Sefa and Oyunaa want a quick formula for the Bragg peak separation of a strained layer. The calculation is for a coherent (111) layer of a model cubic alloy, compressed on a thick substrate, with the symmetric 111 reflection and a wavelength of 1.54059 Å. The misfit is varied while the elastic constants stay fixed. Here $a$ is the layer's free lattice constant, $a_S$ the substrate's, and $a_\perp$ the layer's strained one along the normal. The misfit is $|f|=(a-a_S)/a$, $D$ is the normal expansion per unit of in-plane compression, and $\theta$ is the substrate's Bragg angle. The errors in panel (c) are relative to the full Bragg law.

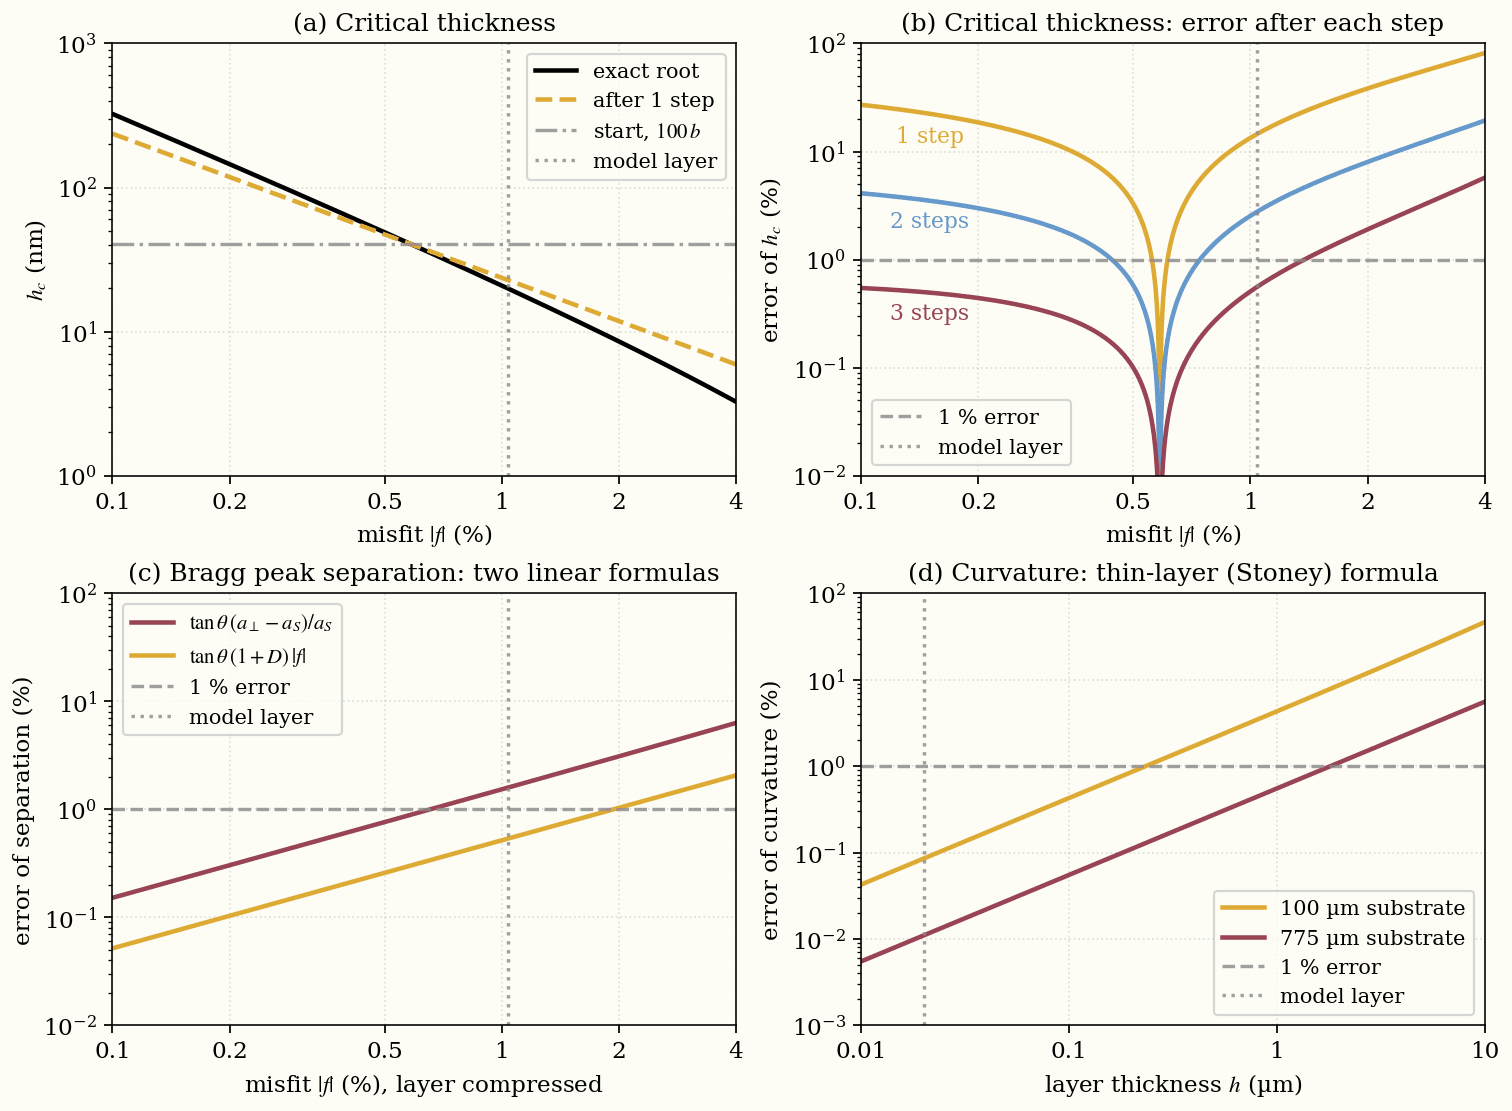

**Sefa:** I'd use the dark red formula in (c). It contains the actual strained spacing. The yellow one does better at our model layer, but I read that as a lucky hit, like the dips in (b).

**Oyunaa:** I read it as a systematic advantage. I'd use yellow.

**Sefa:** Two errors can cancel at one misfit and leave you with nothing at the next.

**Oyunaa:** Then compare the shapes. In (b), the iteration for the critical thickness starts from a fixed guess. Where that guess happens to be the root, all three curves plunge together, and on either side they climb back. Now follow the two lines in (c) from edge to edge.

**Sefa:** No dip. They stay practically parallel.

**Oyunaa:** So the advantage is a nearly constant factor, over a fortyfold range of misfit. Now subtract the yellow error from the dark red one, first at the 1 % tick, then at the 2 % tick.

**Sefa:** About one per cent, then about two. The difference is the misfit itself. All right, that isn't luck. Where does it come from?

**Oyunaa:** From the denominator. Elasticity gives $a_\perp-a_S=(1+D)(a-a_S)$. Your formula divides this by $a_S$, mine by the larger $a$. Mine is therefore yours multiplied by $1-|f|$.

**Sefa:** A smaller prediction is only better if mine is too large.

**Oyunaa:** It is. With $\varepsilon=(a_\perp-a_S)/a_S$, the Bragg law to second order gives

$$|\Delta\theta|\approx \tan\theta\,\varepsilon\left[1-\left(1+\tfrac12\tan^2\theta\right)\varepsilon\right].$$

The linear term alone overshoots. Dividing by $a$ removes part of the excess.

**Sefa:** Let me put numbers in. $D=0.474$ and $\tan\theta=0.243$, so my relative error is about $1.474\times1.030\,|f|=1.52\,|f|$. Yours is that minus $|f|$, or $0.52\,|f|$. That's the factor of three between the lines.

**Oyunaa:** And it gives the range. For an error below 1 %, yellow is good up to $1\,\%/0.52\approx1.9\,\%$ misfit. Check it against the dashed line.

**Sefa:** It agrees. Mine has crossed that line before it even reaches the model layer. What does this cost us in angle?

**Oyunaa:** The full separation there is 763 arcsec. Yellow's error is a little over half a per cent, so about 4 arcsec. Yours is about 1.6 %, or 12 arcsec.

**Sefa:** Many people define misfit with $a_S$ in the denominator. If I put that number into your formula?

**Oyunaa:** Then you have your own formula back, exactly. The expression on paper looks like the yellow one, but its error follows the dark red line.

**Sefa:** So the convention decides the accuracy. Does the 1.9 % limit carry over to 333, where the peaks lie further apart?

**Oyunaa:** No, the $\tan^2\theta$ term has grown. For 333, $\sin\theta$ is three times larger, which puts $\theta$ near 45° and $\tan\theta$ near 1. The yellow coefficient becomes $1.474\times1.5-1=1.21$.

**Sefa:** Which leaves $1\,\%/1.21$, about 0.8 % misfit. Our layer, at 1.04 %, falls outside.

**Oyunaa:** So for this alloy and a 1 % tolerance: on 111, use $\tan\theta\,(1+D)|f|$ up to 1.9 %, with the misfit divided by the layer's own lattice constant. On 333, stop at 0.8 %, and beyond that take the two arcsines.

Run time: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
